\section*{Excess etch per cycle of a rough surface: limits and scaling}

\subsection*{Model and conventions}

The solid fills $z<h(\mathbf{x})$, where $\mathbf{x}=(x,y)$ and the initial height $h_0$ is smooth and periodic. Angle brackets denote averages over the projected area. One cycle of atomic layer etching (ALE) has two parts, each described by a length.

\begin{itemize}
\item The isotropic part removes all solid within a distance $i$ of the gas. It is saturated everywhere and equal on all grains and facets.
\item The directional part removes a normal thickness $v\cos\alpha$ from an element tilted by $\alpha$, in proportion to the vertical flux that the element intercepts. It therefore shifts the surface down by $v$.
\end{itemize}

Thermal ALE is modelled by $v=0$. The model has no noise, surface diffusion or redeposition, and the film is thicker than the etched depth. The new surface is the lower envelope of spheres of radius $i$ centred on the old one, shifted by $v$:
\begin{equation}\label{eq:map}
h_{N+1}(\mathbf{x})=\min_{|\mathbf{u}|\le i}\Big[h_N(\mathbf{x}+\mathbf{u})-\sqrt{i^2-|\mathbf{u}|^2}\Big]-v .
\end{equation}
Successive isotropic removals add their radii and commute with the shift. After $N$ cycles, with the isotropic depth $t=Ni$,
\begin{equation}\label{eq:H}
h_N=H(\mathbf{x},t)-Nv,\qquad
H=\min_{|\mathbf{u}|\le t}\Big[h_0(\mathbf{x}+\mathbf{u})-\sqrt{t^2-|\mathbf{u}|^2}\Big].
\end{equation}

\subsection*{The excess per cycle}

The surface $H$ recedes at unit normal speed in $t$, so $\partial_tH=-1/\cos\alpha=-\sqrt{1+|\nabla H|^2}$ wherever it is smooth. It stays continuous at cusps, which add nothing to the average. Provided the surface area changes little within one cycle, the mean height falls per cycle by
\begin{equation}\label{eq:delta}
\Delta=v+i\Big\langle\sqrt{1+|\nabla h|^2}\Big\rangle
=v+i\Big(1+\tfrac12\langle|\nabla h|^2\rangle-\tfrac18\langle|\nabla h|^4\rangle+\dots\Big),
\end{equation}
where the series is for small slopes. We define the excess over a flat surface as $e=\Delta-(v+i)$. It equals $i$ times the fractional excess of true area over projected area.

With $N$ treated as continuous, the local law to second order in slope is
\begin{equation}\label{eq:kpz}
\frac{\partial h}{\partial N}=-(v+i)+\frac{\lambda}{2}|\nabla h|^2,\qquad \lambda=-i .
\end{equation}
The last term is the Kardar--Parisi--Zhang nonlinearity of kinetic roughening. Only $i$ contributes to it, because the factor $\cos\alpha$ in the directional removal cancels the area factor $1/\cos\alpha$.

This term cannot by itself increase the peak-to-valley height $W=\max h-\min h$. Putting $\mathbf{u}=0$ in Eq.~\eqref{eq:map} shows that every point falls by at least $v+i$. The bracket there is at least $\min h_N-i$, so the lowest point falls by just $v+i$. Hence $W$ stays constant or decreases.

\subsection*{Dimensional analysis}

We represent a row of grains of pitch $L$ by the corrugation
\begin{equation}
h_0=-a\cos kx,\qquad k=2\pi/L ,
\end{equation}
whose crests have the radius of curvature $R=1/(ak^2)$. The four lengths $a$, $L$, $i$, $v$ and the count $N$ give four dimensionless groups. One is the step size $i/R$, which we take to be small. The others are the slope, the reduced depth and the mixing ratio:
\begin{equation}
s=ak,\qquad \tau=\frac{Ni}{R},\qquad r=\frac{v}{i}.
\end{equation}
By Eq.~\eqref{eq:H} the shape does not depend on $v$, so $e/i$ is a function of $s$ and $\tau$.

\subsection*{Small and large slope}

Let $\kappa$ be the initial curvature, positive on crests, where it reaches its maximum $1/R$. Receding by $t$ multiplies an arc element $d\ell$ by $1-t\kappa$, which stays positive for $\tau<1$. Over one period $\int\kappa\,d\ell=0$, since the tangent returns to its first direction. The arc length is therefore conserved, and for $\tau<1$ the excess has a plateau at any slope:
\begin{equation}\label{eq:G}
\frac{e}{i}=G(s)-1,\qquad
G=\Big\langle\sqrt{1+s^2\sin^2kx}\Big\rangle=\frac{2}{\pi}\sqrt{1+s^2}\,E(m).
\end{equation}
Here $m=s^2/(1+s^2)$ and $E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\theta}\,d\theta$.

For $s\ll1$, the averages $\langle\sin^2kx\rangle=1/2$ and $\langle\sin^4kx\rangle=3/8$ in Eq.~\eqref{eq:delta} give
\begin{equation}\label{eq:small}
\frac{e}{i}=\frac{s^2}{4}\Big(1-\frac{3s^2}{16}+\dots\Big).
\end{equation}
For $s\gg1$ we use the expansion $E\simeq1+\tfrac12(1-m)\big[\ln(4/\sqrt{1-m})-\tfrac12\big]$ and obtain
\begin{equation}
\frac{e}{i}=\frac{2s}{\pi}-1+\frac{\ln 4s+\tfrac12}{\pi s}+\dots
\end{equation}
The leading terms $s^2/4$ and $2s/\pi$ cross at $s=8/\pi=2.55$. The quadratic law already exceeds Eq.~\eqref{eq:G} by a fraction 0.1 at $s=0.774$. Since $R=1/(ks)$, a steeper surface of the same pitch has a higher but shorter plateau.

\subsection*{Small and large depth}

Now take $s\ll1$ and any $\tau$. Expanding the root in Eq.~\eqref{eq:H} gives
\begin{equation}
H+t=\min_\xi\Big[h_0(\xi)+\frac{(x-\xi)^2}{2t}\Big].
\end{equation}
The minimum lies at $x=\xi+t\,h_0'(\xi)$. With $\theta=k\xi$ the profile is
\begin{equation}\label{eq:profile}
kx=\theta+\tau\sin\theta,\qquad
H+t=a\Big(\frac{\tau}{2}\sin^2\theta-\cos\theta\Big),\qquad
\partial_xH=s\sin\theta .
\end{equation}
For $\tau>1$ the crest at $kx=\pi$ is a cusp. The surviving part of the period is $|\theta|\le\theta_c$, where $\theta_c$ is the root below $\pi$ of
\begin{equation}
\theta_c+\tau\sin\theta_c=\pi .
\end{equation}
For $\tau\le1$ we set $\theta_c=\pi$. Averaging the squared slope with $k\,dx=(1+\tau\cos\theta)\,d\theta$ gives
\begin{equation}\label{eq:F}
\frac{e}{i}=\frac{s^2}{4}F(\tau),\qquad
F=\frac{2}{\pi}\Big(\frac{\theta_c}{2}-\frac{\sin2\theta_c}{4}+\frac{\tau}{3}\sin^3\theta_c\Big),
\end{equation}
and the heights at $\theta_c$ and $0$ in Eq.~\eqref{eq:profile} differ by
\begin{equation}\label{eq:W}
W=a\Big(1-\cos\theta_c+\frac{\tau}{2}\sin^2\theta_c\Big).
\end{equation}

\paragraph{Small depth.} Up to $\tau=1$, that is for $N\le N_c=R/i$, we have $F=1$ and $W=2a$. Just beyond, put $\phi=\pi-\theta_c$, so that $\tau=\phi/\sin\phi\simeq1+\phi^2/6$. The cubic terms in $F$ cancel, leaving
\begin{equation}
F\simeq1-\frac{4\phi^5}{45\pi}\simeq1-\frac{4}{45\pi}\big[6(\tau-1)\big]^{5/2}.
\end{equation}

\paragraph{Large depth.} For $\tau\gg1$ the angle is small, $\theta_c\simeq\pi/(1+\tau)$, and
\begin{equation}
F\simeq\frac{2(1+\tau)\theta_c^3}{3\pi}\simeq\frac{2\pi^2}{3(1+\tau)^2}
=\frac{2\pi^2}{3\tau^2}\Big(1-\frac{2}{\tau}+\dots\Big).
\end{equation}
In dimensional form,
\begin{equation}\label{eq:late}
\frac{e}{i}\simeq\frac{L^2}{24\,(Ni+R)^2},\qquad W\simeq\frac{L^2}{8\,(Ni+R)} .
\end{equation}
Thus $e$ falls as $N^{-2}$ and $W$ as $N^{-1}$. The initial amplitude drops out of the leading order and enters the correction through $R$. The leading term of $F$ meets the plateau at $\tau_\times=\pi\sqrt{2/3}=2.57$.

\paragraph{Accumulated excess.} The lowest point falls by $v+i$ per cycle, so the accumulated excess equals the decrease of $\langle h\rangle-\min h$. This difference starts at $a$ and vanishes with $W$. The excess summed over all cycles is therefore $a$, which with $s^2R=a$ means
\begin{equation}
\int_0^\infty F\,d\tau=4 .
\end{equation}
The plateau supplies one quarter of the total.

The excess leaves its plateau without a kink when cusps form at $\tau=1$, and then bends over into the $\tau^{-2}$ decay. The figure shows $F(\tau)$ from Eq.~\eqref{eq:F}, valid for $s\ll1$, on logarithmic axes with its two large-depth forms. At $\tau=3.95$ the form in $1+\tau$ is only 2\,\% too high, whereas the leading term, which meets the plateau at $\tau_\times$, is still 60\,\% too high.

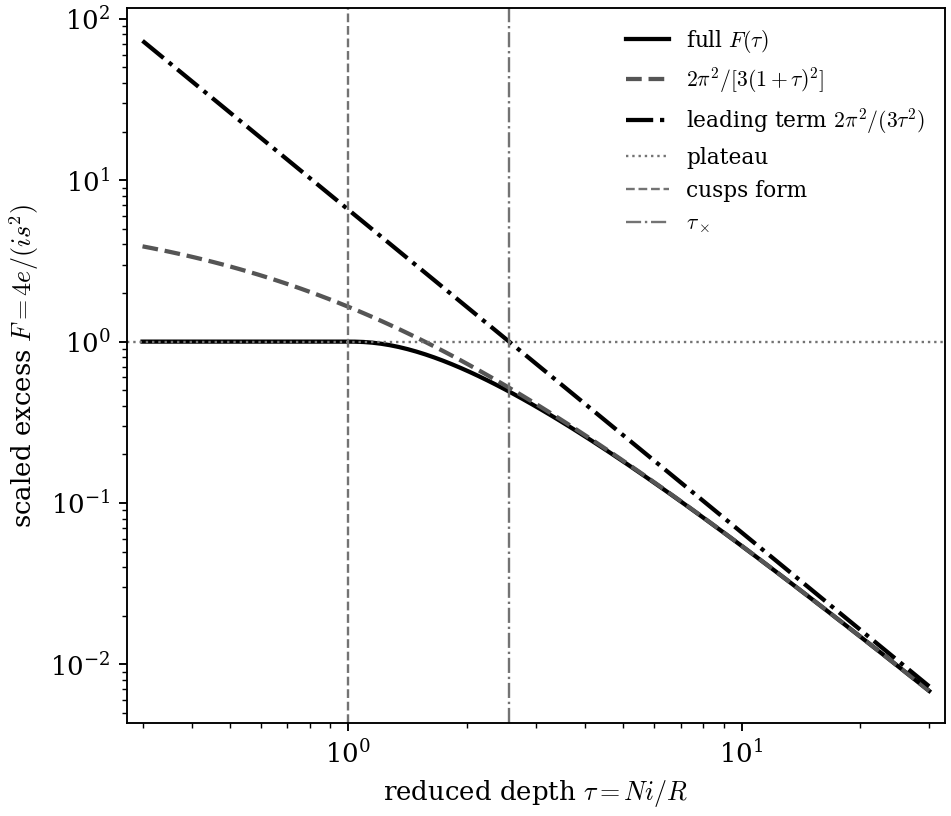

\subsection*{Small and large mixing ratio}

Relative to the flat-surface etch per cycle, the excess is
\begin{equation}
\frac{e}{v+i}=\frac{e/i}{1+r}=\frac{e}{i}\times
\begin{cases}
1-r+\dots, & r\ll1,\\
r^{-1}-r^{-2}+\dots, & r\gg1.
\end{cases}
\end{equation}
The leading terms cross at $r=1$. At fixed $i$, raising $v$ changes neither $e$ nor $N_c$, but the depth that a flat surface loses before cusps form grows to $N_c(v+i)=(1+r)R$.

\subsection*{Numbers for a model TiN film}

For rough polycrystalline TiN in thermal ALE we assume a grain pitch $L=10$~nm, an amplitude $a=0.5$~nm and $i=0.05$~nm, with $v=0$. The results belong to this model and are not properties of TiN.

The slope is $s=0.314$, below both slope thresholds, and the crest radius is $R=5.07$~nm, so $i/R=0.00987$. On the plateau Eq.~\eqref{eq:G} gives $e/i=2.42$\,\% and $\Delta=0.05121$~nm. The quadratic law gives 2.47\,\%, and the correction in Eq.~\eqref{eq:small} brings it to 2.42\,\%. Cusps form after about 101 cycles, and the crossover $\tau_\times$ lies near 260 cycles. The table follows from Eqs.~\eqref{eq:F} and \eqref{eq:W}, with the large-depth form of Eq.~\eqref{eq:late} for comparison.

\begin{center}
\begin{tabular}{ccccc}
\hline
$N$ & $\tau$ & $e/i$ (\%) & $e/i$, large depth (\%) & $W$ (nm)\\
\hline
50 & 0.493 & 2.47 & -- & 1\\
200 & 1.97 & 1.66 & 1.84 & 0.795\\
400 & 3.95 & 0.651 & 0.663 & 0.495\\
1000 & 9.87 & 0.137 & 0.137 & 0.227\\
\hline
\end{tabular}
\end{center}

Adding an assumed directional part $v=0.15$~nm, so that $r=3.0$, leaves the table unchanged. The plateau value of $\Delta$ becomes $0.2012$~nm, of which the excess is 0.606\,\% of the flat-surface value. The flat-surface depth etched before cusps form rises from 5.07~nm to 20.3~nm.